\section*{Zero modes of the Hessian and the Eckart projector}

\subsection*{Premises and notation}

A molecule consists of $N\ge 2$ point nuclei with masses $m_a$ at distinct positions $\mathbf r_a$. Its potential energy $V$ is twice continuously differentiable near the reference geometry and is unchanged by rigid translations and rotations of the whole molecule. The origin is the centre of mass of the reference geometry, so that $\sum_a m_a\mathbf r_a=0$, and the total mass is $M=\sum_a m_a$. The gradient and the $3\times3$ blocks of the Cartesian Hessian $H$ and of the mass-weighted Hessian $f$ are
\begin{equation}
\mathbf g_a=\frac{\partial V}{\partial\mathbf r_a},\qquad
H_{ab}=\frac{\partial^2V}{\partial\mathbf r_a\,\partial\mathbf r_b^{T}},\qquad
f_{ab}=\frac{H_{ab}}{\sqrt{m_am_b}} .
\end{equation}
The symmetric $3N\times3N$ matrix $f$ acts on mass-weighted displacements $q$ with blocks $\mathbf q_a=\sqrt{m_a}\,\delta\mathbf r_a$.

A geometry is stationary if all $\mathbf g_a$ vanish. There the harmonic equation of motion is $\ddot q=-fq$, and a positive eigenvalue $\lambda$ of $f$ is a squared angular frequency. At any geometry, stationary or not, a curvature $\lambda$ is quoted as the wavenumber $\tilde\nu=\sqrt\lambda/(2\pi c)$, with $c$ the speed of light; $\tilde\nu$ is imaginary for $\lambda<0$.

For a unit vector $\mathbf e$, the external vectors of translation and rotation have the blocks
\begin{equation}\label{eq:ext}
[T(\mathbf e)]_a=\sqrt{m_a}\,\mathbf e,\qquad
[R(\mathbf e)]_a=\sqrt{m_a}\,\mathbf e\times\mathbf r_a .
\end{equation}
The inertia tensor is $\mathsf I=\sum_a m_a(r_a^2\,\mathbf 1-\mathbf r_a\mathbf r_a^T)$.

\subsection*{Result}

(a) At every geometry
\begin{equation}\label{eq:main}
f\,T(\mathbf e)=0,\qquad
[f\,R(\mathbf e)]_a=\frac{\mathbf e\times\mathbf g_a}{\sqrt{m_a}} .
\end{equation}
At a stationary point all external vectors are therefore null vectors of $f$.

(b) The external vectors span a space of dimension $n=6$ for a nonlinear geometry and $n=5$ for a linear one. With an orthonormal basis $t_1,\dots,t_n$ of this space, the Eckart projector
\begin{equation}\label{eq:P}
P=1-\sum_{j=1}^{n}t_jt_j^T
\end{equation}
has rank $3N-n$. The matrix $PfP$ annihilates every $t_j$ and has $3N-n$ further eigenvectors, the internal modes. At a stationary point $PfP=f$, and if $f$ is positive definite on the range of $P$, the internal modes are $3N-6$ or $3N-5$ vibrations.

(c) Along a nonzero rotation vector the curvature is linear in the gradient:
\begin{equation}\label{eq:kappa}
\kappa(\mathbf e)\equiv\frac{R^TfR}{R^TR}
=\frac{\sum_a\left[\mathbf r_a\cdot\mathbf g_a-(\mathbf e\cdot\mathbf r_a)(\mathbf e\cdot\mathbf g_a)\right]}{\mathbf e^T\mathsf I\,\mathbf e}.
\end{equation}
For a diatomic molecule with bond length $r$ and reduced mass $\mu$, both rotations are eigenvectors of $f$, with the eigenvalue
\begin{equation}\label{eq:dia}
\lambda_{\rm rot}=\frac{V'(r)}{\mu r}.
\end{equation}

\subsection*{Problem 1. Invariance and null vectors}

Derive \eqref{eq:main} from the invariance of $V$.

\textbf{Solution.} A translation by $\epsilon$ along $\mathbf e$ moves each nucleus by $\epsilon\mathbf e$. A rotation by the angle $\epsilon$ about $\mathbf e$ moves it by $\epsilon\,\mathbf e\times\mathbf r_a$ to first order. Since $dV/d\epsilon=0$ in both cases,
\begin{equation}
\sum_a\mathbf e\cdot\mathbf g_a=0,\qquad
\sum_a(\mathbf e\times\mathbf r_a)\cdot\mathbf g_a=0 .
\end{equation}
These identities hold at all neighbouring geometries too, so they may be differentiated with respect to $\mathbf r_b$. In the second one, $\mathbf r_b$ also appears explicitly, in the term $(\mathbf e\times\mathbf r_b)\cdot\mathbf g_b=-\mathbf r_b\cdot(\mathbf e\times\mathbf g_b)$. Hence
\begin{equation}
\sum_aH_{ba}\,\mathbf e=0,\qquad
\sum_aH_{ba}\,(\mathbf e\times\mathbf r_a)=\mathbf e\times\mathbf g_b .
\end{equation}
Inserting $H_{ba}=\sqrt{m_bm_a}\,f_{ba}$ and dividing by $\sqrt{m_b}$ gives \eqref{eq:main}.

\subsection*{Problem 2. Five or six external vectors}

Construct the orthonormal basis $t_j$ and find $n$.

\textbf{Solution.} The definitions \eqref{eq:ext} give the scalar products
\begin{equation}
\begin{aligned}
T(\mathbf e)^TT(\mathbf e')&=M\,\mathbf e\cdot\mathbf e',\\
T(\mathbf e)^TR(\mathbf e')&=\mathbf e\cdot\Big(\mathbf e'\times\sum_am_a\mathbf r_a\Big)=0,\\
R(\mathbf e)^TR(\mathbf e')&=\sum_am_a(\mathbf e\times\mathbf r_a)\cdot(\mathbf e'\times\mathbf r_a)=\mathbf e^T\mathsf I\,\mathbf e' .
\end{aligned}
\end{equation}
Let $\mathbf e_1,\mathbf e_2,\mathbf e_3$ be orthonormal principal axes of $\mathsf I$, with moments $I_\alpha$. Then the vectors
\begin{equation}\label{eq:basis}
\frac{T(\mathbf e_\alpha)}{\sqrt M},\qquad
\frac{R(\mathbf e_\alpha)}{\sqrt{I_\alpha}}\quad(I_\alpha>0)
\end{equation}
are orthonormal. They span all external vectors, because $T$ and $R$ are linear in $\mathbf e$.

The moment $I_\alpha=\sum_am_a|\mathbf e_\alpha\times\mathbf r_a|^2$ vanishes if and only if all nuclei lie on the axis $\mathbf e_\alpha$, and then $R(\mathbf e_\alpha)$ is the zero vector. A nonlinear geometry has no such axis, so $n=6$. A linear geometry has one, so $n=5$.

\subsection*{Problem 3. The projector}

Show that $P$ projects onto the displacements that obey the Eckart conditions
\begin{equation}\label{eq:eckart}
\sum_am_a\,\delta\mathbf r_a=0,\qquad
\sum_am_a\,\mathbf r_a\times\delta\mathbf r_a=0,
\end{equation}
and complete the proof of (b).

\textbf{Solution.} The matrix \eqref{eq:P} is symmetric, and $t_i^Tt_j=\delta_{ij}$ gives $P^2=P$ and $Pt_j=0$. It is thus an orthogonal projector, whose rank equals its trace, $3N-n$. A displacement satisfies $Pq=q$ if and only if it is orthogonal to all external vectors. Since
\begin{equation}
T(\mathbf e)^Tq=\mathbf e\cdot\sum_am_a\,\delta\mathbf r_a,\qquad
R(\mathbf e)^Tq=\mathbf e\cdot\sum_am_a\,\mathbf r_a\times\delta\mathbf r_a ,
\end{equation}
orthogonality for every $\mathbf e$ is equivalent to \eqref{eq:eckart}.

The symmetric matrix $PfP$ annihilates the $t_j$ and maps the range of $P$ into itself. By the spectral theorem it has $3N-n$ orthonormal eigenvectors in that range. At a stationary point \eqref{eq:main} gives $ft_j=0$, and by symmetry $t_j^Tf=0$, so that $PfP=f$. If $f$ is positive definite on the range of $P$, the amplitude $Q$ of each internal mode obeys $\ddot Q=-\lambda Q$ with $\lambda>0$ and is a vibration.

\subsection*{Problem 4. Curvature along a rotation}

Prove \eqref{eq:kappa}, and find the condition under which $\kappa$ is an eigenvalue of $f$ with eigenvector $R(\mathbf e)$.

\textbf{Solution.} The scalar product of the second equation of \eqref{eq:main} with $R(\mathbf e)$ is
\begin{equation}
R^TfR=\sum_a(\mathbf e\times\mathbf r_a)\cdot(\mathbf e\times\mathbf g_a)
=\sum_a\left[\mathbf r_a\cdot\mathbf g_a-(\mathbf e\cdot\mathbf r_a)(\mathbf e\cdot\mathbf g_a)\right],
\end{equation}
where Lagrange's identity has been used. Division by $R^TR=\mathbf e^T\mathsf I\,\mathbf e$ gives \eqref{eq:kappa}. Comparing the blocks of $fR$ and $\kappa R$ shows that $R(\mathbf e)$ is an eigenvector if and only if
\begin{equation}
\mathbf e\times\mathbf g_a=\kappa\,m_a\,\mathbf e\times\mathbf r_a\quad\text{for all }a .
\end{equation}
Otherwise $f$ couples this rotation to another rotation or to internal displacements.

\subsection*{Problem 5. The diatomic molecule}

Find all six eigenvalues of $f$ for a potential $V(r)$ at an arbitrary bond length.

\textbf{Solution.} Put $\mathbf d=\mathbf r_2-\mathbf r_1$, $r=|\mathbf d|$, $\hat{\mathbf d}=\mathbf d/r$ and $\mu=m_1m_2/M$. Differentiating the gradient $V'\hat{\mathbf d}$ with respect to $\mathbf d$ gives
\begin{equation}
K=V''\,\hat{\mathbf d}\hat{\mathbf d}^T+\frac{V'}{r}\left(\mathbf 1-\hat{\mathbf d}\hat{\mathbf d}^T\right).
\end{equation}
The Cartesian blocks are $H_{11}=H_{22}=K$ and $H_{12}=H_{21}=-K$, so $f$ is a Kronecker product:
\begin{equation}
f=B\otimes K,\qquad
B=\begin{pmatrix}1/m_1&-1/\sqrt{m_1m_2}\\-1/\sqrt{m_1m_2}&1/m_2\end{pmatrix}.
\end{equation}
The matrix $B$ has the eigenvalue $0$ for $(\sqrt{m_1},\sqrt{m_2})$ and $1/\mu$ for $(-\sqrt{m_2},\sqrt{m_1})$. The matrix $K$ has the eigenvalue $V''$ along the bond and $V'/r$ twice across it. The products are $0$ three times, $V''/\mu$ once and $V'/(\mu r)$ twice.

Because $\mathbf r_1=-m_2\mathbf d/M$ and $\mathbf r_2=m_1\mathbf d/M$, the vector $R(\mathbf e)$ is proportional to $(-\sqrt{m_2},\sqrt{m_1})\otimes(\mathbf e\times\mathbf d)$. The last two eigenvalues thus belong to the rotations, which proves \eqref{eq:dia}. Their origin is that a straight transverse displacement $\xi$ of one nucleus relative to the other lengthens the bond by $\xi^2/(2r)$ and changes the energy by $V'\xi^2/(2r)$, both to second order. Projection replaces these two eigenvalues by zero and leaves $V''/\mu$ unchanged.

\subsection*{Problem 6. The five external vectors of linear CO$_2$}

The nuclei O, C, O, numbered 1, 2, 3, have masses $m$, $m_{\rm C}$, $m$ and lie on the $z$ axis, with bond lengths $\ell_1=z_2-z_1>0$ and $\ell_2=z_3-z_2>0$. Find the external vectors and $P$.

\textbf{Solution.} The total mass is $M=2m+m_{\rm C}$. The moment about the $z$ axis vanishes, and the other two equal
\begin{equation}
I=\sum_am_az_a^2=\frac{m\,m_{\rm C}(\ell_1^2+\ell_2^2)+m^2(\ell_1+\ell_2)^2}{M}.
\end{equation}
Define unit vectors with one component per nucleus by $u_a=\sqrt{m_a/M}$ and $v_a=z_a\sqrt{m_a/I}$. Since $\mathbf e_y\times\mathbf e_z=\mathbf e_x$ and $\mathbf e_x\times\mathbf e_z=-\mathbf e_y$, the five vectors \eqref{eq:basis} are
\begin{equation}
u\otimes\mathbf e_x,\quad u\otimes\mathbf e_y,\quad u\otimes\mathbf e_z,\quad
v\otimes\mathbf e_x,\quad -v\otimes\mathbf e_y .
\end{equation}
A unit vector orthogonal to $u$ and $v$ is
\begin{equation}
w=\frac1{\sqrt\Gamma}\left(\frac1{\ell_1\sqrt m},\;-\frac{1/\ell_1+1/\ell_2}{\sqrt{m_{\rm C}}},\;\frac1{\ell_2\sqrt m}\right),
\end{equation}
where
\begin{equation}
\Gamma=\frac{A_1}{\ell_1}+\frac{A_2}{\ell_2},\qquad
A_i=\frac1{m\ell_i}+\frac1{m_{\rm C}}\left(\frac1{\ell_1}+\frac1{\ell_2}\right).
\end{equation}
As $uu^T+vv^T+ww^T=1$, the projector splits into one block for each Cartesian direction:
\begin{equation}
P_x=P_y=ww^T,\qquad P_z=vv^T+ww^T .
\end{equation}
Its rank is $1+1+2=4=3N-5$, corresponding to two bends and two stretches.

\subsection*{Problem 7. The Hessian of a CO$_2$ model}

Let $\theta$ be the angle between $\mathbf r_2-\mathbf r_1$ and $\mathbf r_3-\mathbf r_2$, and let $s_i=\ell_i-\ell_e$ be the extensions of the bonds from their equilibrium length $\ell_e$. Assume the model potential
\begin{equation}
V=\tfrac12k\,(s_1^2+s_2^2)+k's_1s_2+k_\theta(1-\cos\theta),
\end{equation}
with $k>|k'|$ and $k_\theta>0$. Find the eigenvalues of $f$ and $PfP$ at any linear geometry of Problem 6.

\textbf{Solution.} The bond tensions $\tau_i=\partial V/\partial\ell_i$ are $\tau_1=ks_1+k's_2$ and $\tau_2=ks_2+k's_1$. The potential is even under $x\to-x$ and under $y\to-y$, so $f$ does not mix Cartesian directions, and axial symmetry makes the $x$ and $y$ blocks equal.

Along the axis $V$ is quadratic, so the $z$ block is independent of the extensions. An amplitude $Q$ along $(-1,0,1)/\sqrt2$ changes both bonds by $Q/\sqrt{2m}$. An amplitude $Q$ along $(\sqrt{m_{\rm C}},-2\sqrt m,\sqrt{m_{\rm C}})/\sqrt{2M}$ changes them by $\mp Q\sqrt{M/(2mm_{\rm C})}$. The two motions have no cross term in $V$, and equating each quadratic energy to $\lambda Q^2/2$ gives the symmetric and antisymmetric stretches,
\begin{equation}\label{eq:stretch}
\lambda_s=\frac{k+k'}{m},\qquad
\lambda_a=\frac{(k-k')M}{m\,m_{\rm C}} .
\end{equation}
Both vectors are orthogonal to $u$, so projection leaves them unchanged.

For transverse displacements $x_a$, put $\xi_1=x_2-x_1$ and $\xi_2=x_3-x_2$. Bond $i$ lengthens by $\xi_i^2/(2\ell_i)$, and the second-order energy is
\begin{equation}\label{eq:trans}
V^{(2)}=\frac{\tau_1\xi_1^2}{2\ell_1}+\frac{\tau_2\xi_2^2}{2\ell_2}
+\frac{k_\theta}{2}\left(\frac{\xi_2}{\ell_2}-\frac{\xi_1}{\ell_1}\right)^2 .
\end{equation}
Amplitudes $Q_v$ along $v$ and $Q_w$ along $w$ produce
\begin{equation}
\xi_1=\frac{\ell_1Q_v}{\sqrt I}-\frac{A_1Q_w}{\sqrt\Gamma},\qquad
\xi_2=\frac{\ell_2Q_v}{\sqrt I}+\frac{A_2Q_w}{\sqrt\Gamma}.
\end{equation}
Substitution in \eqref{eq:trans} gives $V^{(2)}=\tfrac12\kappa Q_v^2+\eta Q_vQ_w+\tfrac12\beta Q_w^2$, with
\begin{equation}\label{eq:block}
\begin{gathered}
\kappa=\frac{\tau_1\ell_1+\tau_2\ell_2}{I},\qquad
\eta=\frac{\tau_2A_2-\tau_1A_1}{\sqrt{I\Gamma}},\\
\beta=k_\theta\Gamma+\frac1\Gamma\left(\frac{\tau_1A_1^2}{\ell_1}+\frac{\tau_2A_2^2}{\ell_2}\right).
\end{gathered}
\end{equation}
This $\kappa$ agrees with \eqref{eq:kappa}, because the axial gradient components are $-\tau_1$, $\tau_1-\tau_2$ and $\tau_2$. Each transverse block of $f$ has the eigenvalues $0$ and
\begin{equation}\label{eq:pm}
\lambda_\pm=\frac{\beta+\kappa}{2}\pm\sqrt{\frac{(\beta-\kappa)^2}{4}+\eta^2},
\end{equation}
whereas each transverse block of $PfP$ has the eigenvalues $0$, $0$ and $\beta$.

\subsection*{Problem 8. CO$_2$ at and off equilibrium}

Take $m=16$ amu and $m_{\rm C}=12$ amu, with the assumed model parameters $\ell_e=1.2$~\AA, $k=1500$ N/m, $k'=100$ N/m and $k_\theta=5$ eV. Find the model's wavenumbers at equilibrium, with both bonds stretched or compressed by $\Delta=0.01$~\AA, and with one bond stretched by $2\Delta$.

\textbf{Solution.} At all four geometries \eqref{eq:stretch} gives $\tilde\nu_s=1302.8$ cm$^{-1}$ and $\tilde\nu_a=2333.5$ cm$^{-1}$.

For equal bonds of length $\ell=\ell_e+s$, both tensions are $\tau=(k+k')s$. Then $I=2m\ell^2$, $A_1=A_2=M/(mm_{\rm C}\ell)$ and $\Gamma=2A_1/\ell$, so \eqref{eq:block} reduces to
\begin{equation}\label{eq:sym}
\eta=0,\qquad
\kappa=\frac{\tau}{m\ell}=\lambda_s\frac{s}{\ell},\qquad
\beta=\frac{M}{m\,m_{\rm C}}\left(\frac{2k_\theta}{\ell^2}+\frac{\tau}{\ell}\right).
\end{equation}
The rotations are eigenvectors here, with a curvature of the same sign as $s$. For unequal bonds, \eqref{eq:block} and \eqref{eq:pm} apply. The table gives the transverse wavenumbers in cm$^{-1}$, each doubly degenerate.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s_1$ & $s_2$ & $f$: $\lambda_-$ & $f$: $\lambda_+$ & $PfP$: $\beta$\\
\hline
$0$ & $0$ & 0 & 657.8 & 657.8\\
$\Delta$ & $\Delta$ & 118.4 & 690.7 & 690.7\\
$-\Delta$ & $-\Delta$ & 119.4\,i & 622.7 & 622.7\\
$2\Delta$ & $0$ & 113.8 & 691.2 & 690.3\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:sym}, the rotational wavenumber for equal bonds is $\tilde\nu_s\sqrt{s/\ell}$. Stretching both bonds by 0.83\,\% therefore raises it from zero to 9.1\,\% of $\tilde\nu_s$, and compressing them makes it imaginary.

The rotational wavenumber of $f$ leaves zero with infinite slope on either side of equilibrium, as $\sqrt{|s|}$, while that of $PfP$ stays at zero. The figure shows this for the model parameters above, with the wavenumbers from \eqref{eq:sym} plotted against the common extension $s$ of the bonds and imaginary values drawn as negative. The bend is the same for $f$ and $PfP$ and rises almost linearly through its equilibrium value of 657.8 cm$^{-1}$.

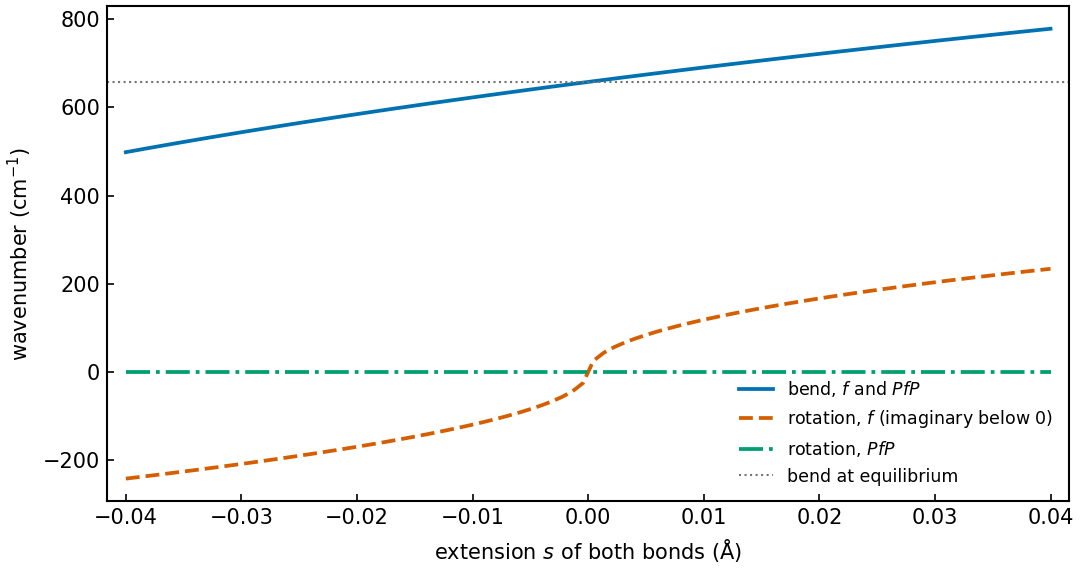

With one bond stretched, $\eta\ne0$ mixes rotation and bending. The lower eigenvalue falls below $\kappa$, which corresponds to 118.9 cm$^{-1}$, and the upper one lies above the projected value by 0.86 cm$^{-1}$. Projecting is then different from discarding the five lowest eigenvalues of $f$.

Projection removes $\kappa$ and $\eta$ but keeps the tension term in $\beta$. With both bonds stretched, the projected bend lies 32.9 cm$^{-1}$ above its equilibrium value. The matrix $f$ has five zero eigenvalues at equilibrium and three, the translations, at each displaced geometry; $PfP$ has five zero and four positive eigenvalues at all four geometries.